T⁵ COOLING OF ELECTRONS IN A CLEAN METAL

Student: You claim that hot electrons in an aluminium line on a chip lose heat to the lattice as the difference of two fifth powers. I would have guessed a fourth power, as for radiation. What is the claim, and for which metal?

Lecturer: Take a clean aluminium line in a magnetic field that is assumed strong enough to keep the electrons normal. The electrons have temperature T_e and the lattice has temperature T_L. The claim for the net power per volume from electrons to lattice is

P/V = Σ (T_e⁵ − T_L⁵),
Σ = 48π ζ(5) g a k_B⁵/ħ³.

Here g is the density of states at the Fermi energy E_F, per energy and volume, for both spins together. ζ is the Riemann zeta function. The constant a comes from the electron-phonon spectral function α²F(Ω) = aΩ², where Ω is an angular frequency. α²F is dimensionless, so a has the unit s².

Student: "Spectral function" hides factors of two. Define it.

Lecturer: Let N = g/2 be the density of states for one spin, V the volume, and M_kk' the matrix element for scattering from k to k' with one phonon of frequency ω_q emitted, without its occupation factor. Then

α²F(Ω) = [1/(ħNV)] Σ_kk' |M_kk'|² δ(ε_k − E_F) δ(ε_k' − E_F) δ(Ω − ω_q),

with k and k' summed over the states of one spin.

Student: And why should it go as Ω²?

Lecturer: Count powers of q. The electrons feel the strain of an acoustic wave. The squared strain of one quantum goes as q²/ω_q, and ω_q is proportional to q, so |M|² goes as q. Now fix k on a smooth Fermi surface. For small q the final states k' lie on a nearly flat patch, with area element q dq dφ. The delta function sets q = Ω/c(φ), where c(φ) is the sound speed in that direction. One power of q comes from |M|² and one from the area, so α²F goes as Ω². A speed that varies with direction changes a and leaves the power alone.

FIRST DERIVATION: COUNTING ELECTRON TRANSITIONS

Student: Start with the electrons, then. Which processes do you count?

Lecturer: Emission takes an electron from k down to k', and absorption takes it back up. By the golden rule, the net power is

P = 2 Σ_kk' (2π/ħ) |M_kk'|² ħω_q δ(ε_k − ε_k' − ħω_q) B,

where the leading 2 counts spins. Write ε for the lower energy, f₀ = f(ε) and f₁ = f(ε + ħΩ) for the Fermi functions at T_e, and n_L for the Bose function at T_L. The occupation factor is

B = f₁(1 − f₀)(1 + n_L) − f₀(1 − f₁) n_L.

Student: That bracket mixes two temperatures and products of Fermi functions. I don't see two separate terms coming out of it.

Lecturer: Let n_e be the Bose function of frequency Ω at T_e. The Fermi function satisfies f/(1 − f) = exp[−(ε − μ)/k_BT_e], where μ is the chemical potential. Hence

f₀(1 − f₁) = exp(ħΩ/k_BT_e) f₁(1 − f₀).

Subtract f₁(1 − f₀) from both sides. The left side becomes f₀ − f₁, so

f₁(1 − f₀) = n_e (f₀ − f₁),
f₀(1 − f₁) = (n_e + 1)(f₀ − f₁).

Insert both into B. The products n_e n_L cancel:

B = (f₀ − f₁)[n_e(1 + n_L) − (n_e + 1)n_L] = (f₀ − f₁)(n_e − n_L).

Student: So the electrons act as if they carried a Bose function of their own. But you still have to integrate over ε.

Lecturer: That integral is a shift of a step. The functions f₀ and f₁ have the same shape, displaced by ħΩ, and they run from 1 to 0. The area between them is

∫ (f₀ − f₁) dε = ħΩ.

Student: At what temperature?

Lecturer: At any T_e, because at every height between 0 and 1 the two curves lie ħΩ apart, whatever the shape of the step. The integration runs over all energies, with the density of states and the coupling taken constant over the range where f₀ − f₁ contributes.

Under that premise, the sum over states at the two energies ε + ħΩ and ε equals ħNV α²F(Ω). Therefore

P/V = 2 (2π/ħ) ħN ∫ dΩ α²F(Ω) ħΩ · ħΩ (n_e − n_L)
= 2πg ħ² ∫ dΩ Ω² α²F(Ω) [n_e(Ω) − n_L(Ω)].

Student: I count one ħΩ for the energy of the phonon. Where did the second one come from?

Lecturer: From the area just found.

Now insert α²F = aΩ². With y = ħΩ/k_BT, each temperature gives

∫₀^∞ Ω⁴ dΩ/[exp(ħΩ/k_BT) − 1] = (k_BT/ħ)⁵ ∫₀^∞ y⁴ dy/(e^y − 1).

Expand 1/(e^y − 1) as the sum of e^(−my) over m = 1, 2, 3 and so on. Each term integrates to 4!/m⁵, and the sum of 1/m⁵ is ζ(5). The integral is 24 ζ(5), and

P/V = 2πg ħ² a · 24 ζ(5) (k_B/ħ)⁵ (T_e⁵ − T_L⁵).

The prefactor is 48π ζ(5) g a k_B⁵/ħ³, which is Σ.

Student: Suppose somebody gives me another power, α²F = bΩ^p.

Lecturer: The integrand then carries Ω^(p+2), and for p > −2 the same expansion gives

P/V = 2πg b ħ² (k_B/ħ)^(p+3) Γ(p+3) ζ(p+3) [T_e^(p+3) − T_L^(p+3)].

Here Γ is the gamma function. The temperature exponent is p + 3, and p = 2 returns the fifth power.

COOLING TIME AND A WORKED MODEL

Student: A power is not a time. How fast do the electrons cool?

Lecturer: Hold the lattice at T_L with a heat bath, and switch off any heating. The heat capacity of the electrons per volume is C_e = γT_e, with γ = π²k_B²g/3 for independent electrons. Energy balance gives

γT_e dT_e/dt = −Σ(T_e⁵ − T_L⁵).

Set T_e = T + δ and T_L = T with δ small. To first order the right side is −5ΣT⁴δ and the left side is γT dδ/dt. So δ decays exponentially with the time

τ = γ/(5ΣT³).

It lengthens as T⁻³ on cooling.

Student: The faster you want it, the hotter you must be. Does a high density of states help?

Lecturer: It cancels at fixed a. Both γ and Σ are proportional to g, and

τ = πħ³/[720 ζ(5) a k_B³T³].

Student: Put numbers on it. And don't tell me that a is listed in a table.

Lecturer: I build a from a model. Let α²F = aΩ² hold up to the cut-off ω_D = k_BΘ/ħ and vanish above it. For Θ I take the compiled Debye temperature of aluminium, 428 K (listed by Wikipedia, temperature not stated). The coupling constant of the model is

λ = 2∫ α²F(Ω) dΩ/Ω = aω_D²,

so a = λ/ω_D². I assume λ = 0.4 and g = 2 × 10²² per eV and cm³. That gives a = 1.27 × 10⁻²⁸ s² and

Σ = 1.06 × 10⁹ W m⁻³ K⁻⁵.

Student: With a cut-off, your integral no longer runs to infinity.

Lecturer: Choose T_e = 0.5 K and T_L = 0.3 K. The cut-off then sits at y = 856 for the hotter distribution, where the integrand carries the factor e^(−y). I therefore replace the upper limit by infinity. The power is

P/V = 30.7 pW per cubic micrometre.

For small deviations from T = 0.3 K, the relaxation time is τ = 545 ns.

Student: Your 0.5 K is not a small deviation from 0.3 K.

Lecturer: Then integrate the full balance. With x = T_e/T_L, the time to cool from T₁ to T₂ is

t = 5τ ∫ x dx/(x⁵ − 1), from x = T₂/T_L to x = T₁/T_L,

where τ is taken at T_L. From 0.5 K to 0.4 K this gives t = 221 ns, which is shorter than τ. These values belong to the model with its assumed λ and g.

Integrating the full balance replaces the exponential decay that holds for small deviations. The plot compares the times that the two give for cooling from T₁ = 0.5 K to a lower temperature T₂, with the lattice held at T_L = 0.3 K and the model's λ, g and Θ unchanged. The full balance gives the shorter time throughout, and both times rise steeply as T₂ approaches T_L.

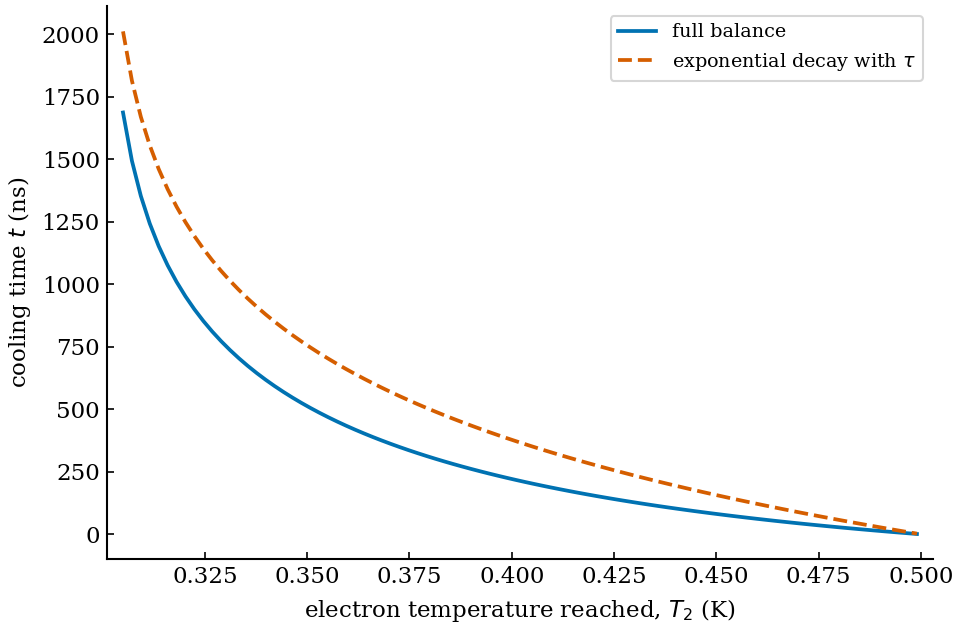

SECOND DERIVATION: DAMPING OF SOUND WAVES

Student: I could have made one mistake in the transition counting and carried it to the end. Convince me without Pauli factors.

Lecturer: Then follow the lattice waves. I compute how quickly the electrons damp a classical sound wave, use thermal balance to find what they emit, and add up the modes.

For this route, take an isotropic elastic solid of mass density ρ and a spherical Fermi surface with wavenumber k_F and speed v_F. A longitudinal wave has ω = cq with c < v_F. A displacement u shifts the electron energy by D div u, where D is a constant deformation potential that already includes screening. Transverse waves have div u = 0 and do not couple.

A wave of displacement amplitude u₀ presents to the electrons the potential energy

U(x,t) = U₀ cos(qx − ωt), U₀ = Dqu₀.

Student: Electrons sliding over a moving ripple gain energy on one side and lose it on the other. Why should anything be left?

Lecturer: The density response lags the ripple. Use the collisionless Boltzmann equation for the small change δf of the distribution f:

∂δf/∂t + v_x ∂δf/∂x = (∂U/∂x) v_x f'(ε).

Replace the cosine by exp[i(qx − ωt) + ηt], with η → 0 from above so that the wave is switched on slowly. Then

δf = U₀ f'(ε) qv_x/(qv_x − ω − iη),

times the same exponential. Sum over states, with −f' acting as a delta function at E_F. The complex density amplitude is XU₀, where

X = −g ⟨qv_x/(qv_x − ω − iη)⟩,

and the angle brackets average over directions on the Fermi sphere.

Student: And the energy gain?

Lecturer: It is the average of δn ∂U/∂t, where δn is the real density change. With phase θ = qx − ωt,

δn = U₀(Re X cos θ − Im X sin θ),
∂U/∂t = ωU₀ sin θ.

The average over one period is w = −½ωU₀² Im X. The part in phase with the ripple averages to zero, as you suspected, and the lagging part remains.

For η → 0, the imaginary part of 1/(qv_x − ω − iη) is πδ(qv_x − ω). On the sphere v_x = v_F s, with s uniformly distributed between −1 and 1. Since c < v_F, the delta function is met inside this range and averages to 1/(2qv_F). Hence

Im X = −πgω/(2qv_F),
w = πgω²U₀²/(4qv_F).

Student: That is a power density for one amplitude. You promised a damping rate.

Lecturer: Divide by the energy density of the travelling wave, ½ρω²u₀². With U₀ = Dqu₀, the energy damping rate is

Γ_q = πgD²q/(2ρv_F).

It is proportional to q and does not depend on T_e.

Student: Now you have a problem. A classical wave dies out completely. Hot electrons must also create phonons where there were none.

Lecturer: Correct, so add a source. For a coupling linear in the displacement, a mode with occupation n obeys

dn/dt = −Γ_q n + s_q,

where Γ_q is absorption minus stimulated emission and s_q is spontaneous emission. The source s_q depends on the electrons and not on n. If the mode is itself at temperature T_e, the second law forbids a net flow, so s_q = Γ_q n_e(ω). Since s_q does not depend on n, this value also holds when the lattice is colder. The net rate at which the electrons feed the mode is

Γ_q [n_e(ω) − n_L(ω)].

Student: That is the reasoning behind Kirchhoff's law for thermal radiation: a good absorber is a good emitter.

Lecturer: Yes, applied here to sound. Now sum the energy over the longitudinal modes:

P/V = ∫ [4πq² dq/(2π)³] ħcq Γ_q (n_e − n_L)
= [ħcgD²/(4πρv_F)] ∫ q⁴ (n_e − n_L) dq.

With y = ħcq/k_BT, the integral for each temperature is 24 ζ(5) [k_BT/(ħc)]⁵. So

P/V = Σ₂ (T_e⁵ − T_L⁵),
Σ₂ = 6 ζ(5) g D² k_B⁵/(πρv_F ħ⁴c⁴).

Here is the answer to your fourth power. The energy density of the thermal phonons gives T⁴, and the damping rate, proportional to q, gives one power more.

Student: The exponent agrees. But Σ₂ contains D, ρ, c and v_F, while your first result contains a. Perhaps they differ by a factor of two.

Lecturer: Compute a for this solid from its definition. One phonon in volume V has energy ½ρω²u₀²V = ħω. The cosine splits into two exponentials of half amplitude, one for absorption and one for emission, so

|M|² = U₀²/4 = ħD²q²/(2ρωV).

Two points on the Fermi sphere at angle ϑ are separated by q² = 2k_F²(1 − cos ϑ). The fraction of pairs with separation between q and q + dq is q dq/(2k_F²), up to q = 2k_F. The double sum in the definition contributes (NV)² times the average over pairs, and therefore

α²F(Ω) = (NV/ħ) ∫ [q dq/(2k_F²)] [ħD²q/(2ρcV)] δ(Ω − cq)
= gD²Ω²/(8ρc⁴k_F²).

So a = gD²/(8ρc⁴k_F²). The density of states of the sphere is g = k_F²/(π²ħv_F). Put a into the first formula and use this g once:

48π ζ(5) g a k_B⁵/ħ³ = 6π ζ(5) g² D² k_B⁵/(ρc⁴k_F²ħ³)
= 6 ζ(5) g D² k_B⁵/(πρv_F ħ⁴c⁴) = Σ₂.

The two coefficients agree, with no factor left over.

Student: For one special solid.

Lecturer: For the isotropic class. Within it, any positive a can be reached by choosing D, so the second route confirms the coefficient for every such a.

WHAT EACH ROUTE ASSUMES

Student: Then tell me what I must accept. Begin with what the routes share.

Lecturer: Both take the electrons to have a Fermi distribution at T_e and the phonons a Bose distribution at T_L. Both treat the coupling to lowest order, with one phonon per process. Both take g constant over the thermal energies near E_F. For the fifth power, both T_e and T_L lie far below the Bloch-Grüneisen temperature 2ħck_F/k_B, so that the quadratic law covers the frequencies that contribute.

Student: And the magnetic field? You used it to keep the metal normal and then forgot it.

Lecturer: That is a premise. I take the orbital states, the coupling and g at their zero-field values. The spin splitting can be handled in the first route. It shifts ε_k and ε_k' of one spin by the same amount, and scattering without a spin flip leaves their difference unchanged. With g and the coupling constant, the area between f₀ and f₁ is still ħΩ for each spin.

Student: What does the first route need beyond that?

Lecturer: The golden rule, and a spectral function that does not change over the electron energies involved. It needs no spherical Fermi surface and no isotropic sound. The fifth power enters through α²F = aΩ², which rests on a smooth Fermi surface, on phonons with ω proportional to q, and on a coupling to strain. Clean means here that momentum conservation ties q to k and k'.

Student: And the second?

Lecturer: It needs the isotropic solid, the spherical Fermi surface, a constant D and c < v_F. Clean means here that the electrons cross many wavelengths of sound between collisions, since I dropped the collision term. I also took their orbits as straight. In return, the power follows without golden-rule rates or Pauli factors: a classical damping rate and the second law supply it. The matrix element entered when I translated D into a.

Student: Is aluminium isotropic enough for that?

Lecturer: A cubic crystal is elastically isotropic if 2C₄₄/(C₁₁ − C₁₂) = 1. The room-temperature constants listed by D. N. Blaschke are C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa, and they give 1.22. With these constants, the crystal fails the condition.

Student: So the second derivation does not describe aluminium.

Lecturer: It describes an isotropic model metal. For the anisotropic crystal, use the first route with the crystal's own a. The power count at the start allowed c to vary with direction, so under the premises of that route the fifth power remains.

Student: And the T⁻³ law for the cooling time?

Lecturer: It needs three further premises: C_e = γT_e, a lattice held at fixed temperature, and a small difference between T_e and T_L. For a larger difference, keep the full balance equation, γT_e dT_e/dt = −Σ(T_e⁵ − T_L⁵).